Axial force of a comb drive

Student: A comb drive has a moving comb whose fingers slide between the fingers of a fixed comb. I would expect the pull to change as the fingers slide in. Why should it stay the same?

Lecturer: Let us fix the premises and then compute it. The moving comb has N fingers. Each sits midway between two fixed fingers, with a gap d on both sides. All fingers have straight, parallel side walls and thickness t normal to the chip. The overlap x is the length over which a moving finger and its fixed neighbours lie side by side. A positive axial force F acts towards larger x.

The premises are these.

1. The doped polysilicon is a perfect conductor, so each comb is at one potential. A source holds the voltage V between them. The gaps have permittivity ε₀.
2. The field fills the layer of thickness t, does not vary across it and has no component normal to the chip. No conductor other than the two combs takes part.
3. The N moving fingers with their surroundings form N identical cells.
4. Somewhere along the overlap, each gap has a stretch where the field is uniform. Ahead of each finger tip lies a trench in the opposite comb, and near the floor of that trench the field is zero.
5. The motion is axial and slow, and no energy is dissipated.

Student: The fourth premise looks like a convenient wish. Why should the field die out in a trench?

Lecturer: Because both walls of the trench belong to the same comb. Let W be the distance between the walls, y the coordinate across the trench and s the distance from the tip into it. Measure the potential φ from that of the walls. It obeys Laplace's equation and vanishes at y = 0 and y = W. If the trench is idealised as endless and φ stays bounded, φ is a sum of the terms

sin(mπy/W) exp(−mπs/W),   m = 1, 2, 3, …

Differentiating such a term twice in y gives −(mπ/W)² times the term, and differentiating twice in s gives +(mπ/W)² times it. The sum is zero, as Laplace's equation demands. The slowest term, m = 1, falls by the factor exp(−πs/W). Premise 4 sets what is left at the floor to zero.

Student: And the uniform stretch in the gap?

Lecturer: The same argument, with d in place of W. A potential that rises linearly from one side wall to the other satisfies Laplace's equation and has the right values on both walls. Any departure from it vanishes on both walls, so its slowest term falls as exp(−πs/d) with distance s from a tip. Premise 4 sets that remainder to zero in the middle of the overlap. The field there has magnitude

E = V/d

and points across the gap.

Student: There is still a complicated field around every tip. Don't you have to calculate it, or at least declare it negligible?

Lecturer: Neither. Push the moving comb in by a length δ, short enough that the field-free stretches survive. Now build a trial field. Cut the old field in the uniform stretch of each gap and insert a further length δ of uniform field. Keep the pattern around each moving tip attached to that tip, and the pattern around each fixed tip attached to that one. Remove a length δ from the field-free stretch of each trench.

The trial potential satisfies Laplace's equation everywhere between the combs, because the pieces join where the field is uniform or zero. It also has the required value on every conductor, because the side walls are straight. The uniqueness theorem for the potential with given conductor voltages then says that this is the field after the displacement.

Student: So the tip patterns have moved, but their energy has not changed.

Lecturer: Yes. The change in field energy comes from the inserted pieces. There are 2N gaps, each gaining a volume d·t·δ with energy density ½ε₀E²:

ΔU = 2N · ½ε₀(V/d)² · d·t·δ = N ε₀ t V² δ/d.

For two conductors at voltage V the field energy is U = ½CV², where C is their capacitance. At fixed V this gives ΔU = ½V²ΔC, and therefore

ΔC = 2N ε₀ t δ/d.

With C₀ the capacitance at a reference overlap x₀,

C(x) = C₀ + 2N ε₀ t (x − x₀)/d.

The tip fields are contained in C₀. The capacitance is linear in x, with slope

dC/dx = 2N ε₀ t/d.

Student: Then I object to the sign. The field energy grows as the fingers slide in. A force is minus the derivative of the energy, so the comb should be pushed out.

Lecturer: That rule needs an isolated system, and here the source exchanges energy with the combs. The charge on the positive comb is Q = CV. During the displacement the source delivers the charge ΔQ = VΔC at voltage V, so it does the work

W_source = VΔQ = V²ΔC.

Half of this goes into the field, since ΔU = ½V²ΔC. By premise 5 nothing is dissipated, so the other half is the work done by the electrostatic force on the moving comb:

W_mech = V²ΔC − ½V²ΔC = ½V²ΔC = N ε₀ t V² δ/d.

This work is the integral of F from x to x + δ. Dividing by δ and letting δ go to zero gives

F = ½V² dC/dx = N ε₀ t V²/d.

The force is positive: it draws the fingers in. The voltage enters squared, so reversing the polarity leaves F unchanged. The overlap x has dropped out because C is linear in x.

Student: Suppose I disconnect the source first. Then the system is isolated and my rule should work. Does it give the same force?

Lecturer: It does. With Q fixed, write the energy as U = Q²/(2C). Then

F = −dU/dx = (Q²/(2C²)) dC/dx.

At the instant considered Q = CV, so Q²/C² = V² and F = ½V² dC/dx again. The two procedures agree on the force at a given position and voltage. They differ in what follows: with Q held fixed, V = Q/C falls as the fingers slide in, and the force falls with it. The constant force belongs to constant voltage.

Student: One thing still bothers me. The uniform field points across the gap. It pulls the side walls sideways. What pulls the finger forwards?

Lecturer: Let us find the force without using energy. In electrostatics, the force on the charges inside a closed surface is the integral of the Maxwell stress over that surface. With outward unit normal n, the force per area is

f = ε₀[E(E·n) − ½E²n],

where E and n are vectors and E² is the squared magnitude of the field.

Choose a surface around the front part of one moving finger. Its rear face cuts across the finger and its two gaps in the uniform stretch. Its sides follow the walls of the neighbouring fixed fingers, its top and bottom bound the layer of thickness t, and its front follows the trench floor. Now collect the axial components.

Rear face: the outward normal points backwards, and in the gaps E is perpendicular to it. The first term vanishes, and the second gives a forward force per area of ½ε₀(V/d)². The gaps contribute an area 2dt. Inside the finger the field is zero.

Sides: at a conductor the field is parallel to the normal, so f is too. On these walls the normal points across the gap, so there is no axial component.

Top and bottom: the field has no component along the normal, so the first term vanishes. The second term is normal to the chip.

Front: the field at the trench floor is zero.

The sum for one finger is

F₁ = ½ε₀(V/d)² · 2dt = ε₀ t V²/d,

and N fingers give the same F as before.

Student: But you enclosed just the front of the finger. What about the rest of the moving comb?

Lecturer: Behind the cut, the finger's side walls have normals across the gap, so they feel no axial force. The floor of the moving comb's own trench is field-free by premise 4. The axial force therefore acts on the front part of the finger. There, too, the straight side walls contribute nothing axial, which leaves the tip. The tip field carries the force, although its detailed shape was never needed.

Student: So what happens when the comb is held by a spring?

Lecturer: Let u be the displacement from the position at which the spring is relaxed, and let k be the axial spring constant. The net force is

F_net = N ε₀ t V²/d − k u.

It vanishes at one displacement,

u = N ε₀ t V²/(k d).

Its derivative with respect to u is −k. The equilibrium is stable, and the constant-voltage drive leaves the axial stiffness at k. Within the premises there is thus no axial pull-in.

Student: Give me numbers for a resonator.

Lecturer: Take a model of a surface-micromachined polysilicon comb resonator. A direct voltage of 20 V is applied between the shuttle and the fixed comb on one side. The fixed comb on the other side is at the shuttle's potential, so it exerts no force. The driven side has N = 40 moving fingers, with thickness t = 3 µm and gaps d = 2 µm. The fingers of both combs are 4 µm wide. Before the voltage is applied, the overlap is 20 µm and the clear length ahead of each tip is 20 µm. The axial spring constant is an assumed k = 1 N/m.

The force is

F = N ε₀ t V²/d = 2.13 × 10⁻⁷ N.

The stress route gives the same value. The field is V/d = 1.00 × 10⁷ V/m, the stress ½ε₀(V/d)² is 443 Pa, and the total gap cross-section 2Ndt is 480 µm². Their product, stress times area, is again 2.13 × 10⁻⁷ N.

The shuttle moves by

u = F/k = 213 nm.

The magnitude of the axial force is plotted against the displacement u, for the electrostatic pull at three constant voltages and for the restoring force k u of the spring, with N = 40, t = 3 µm, d = 2 µm and k = 1 N/m held fixed. Each pull is a horizontal line that the spring line crosses once, at u = 213 nm for 20 V. Short of the crossing the pull is the larger force and beyond it the spring force is, so the shuttle is driven back to the crossing from either side.

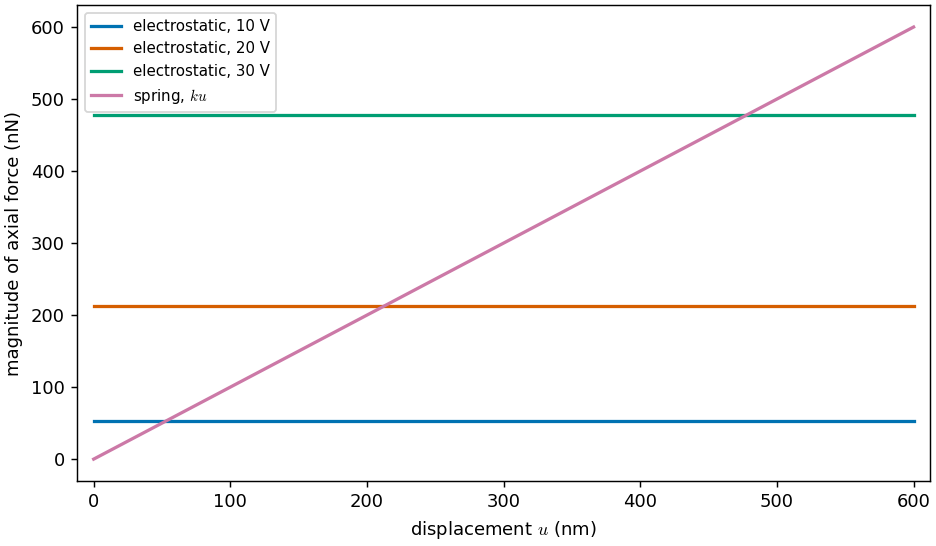

Student: And premise 4?

Lecturer: Check it in the displaced position. The trench width is the finger width plus two gaps, W = 8 µm. Over the remaining clear length the slowest trench term falls by the factor 4.2 × 10⁻⁴. Over half the overlap, the slowest departure from the uniform gap field falls by the factor 1.3 × 10⁻⁷. Setting these remainders to zero, as premise 4 does, gives the model's force of 2.13 × 10⁻⁷ N at both the initial and the displaced position.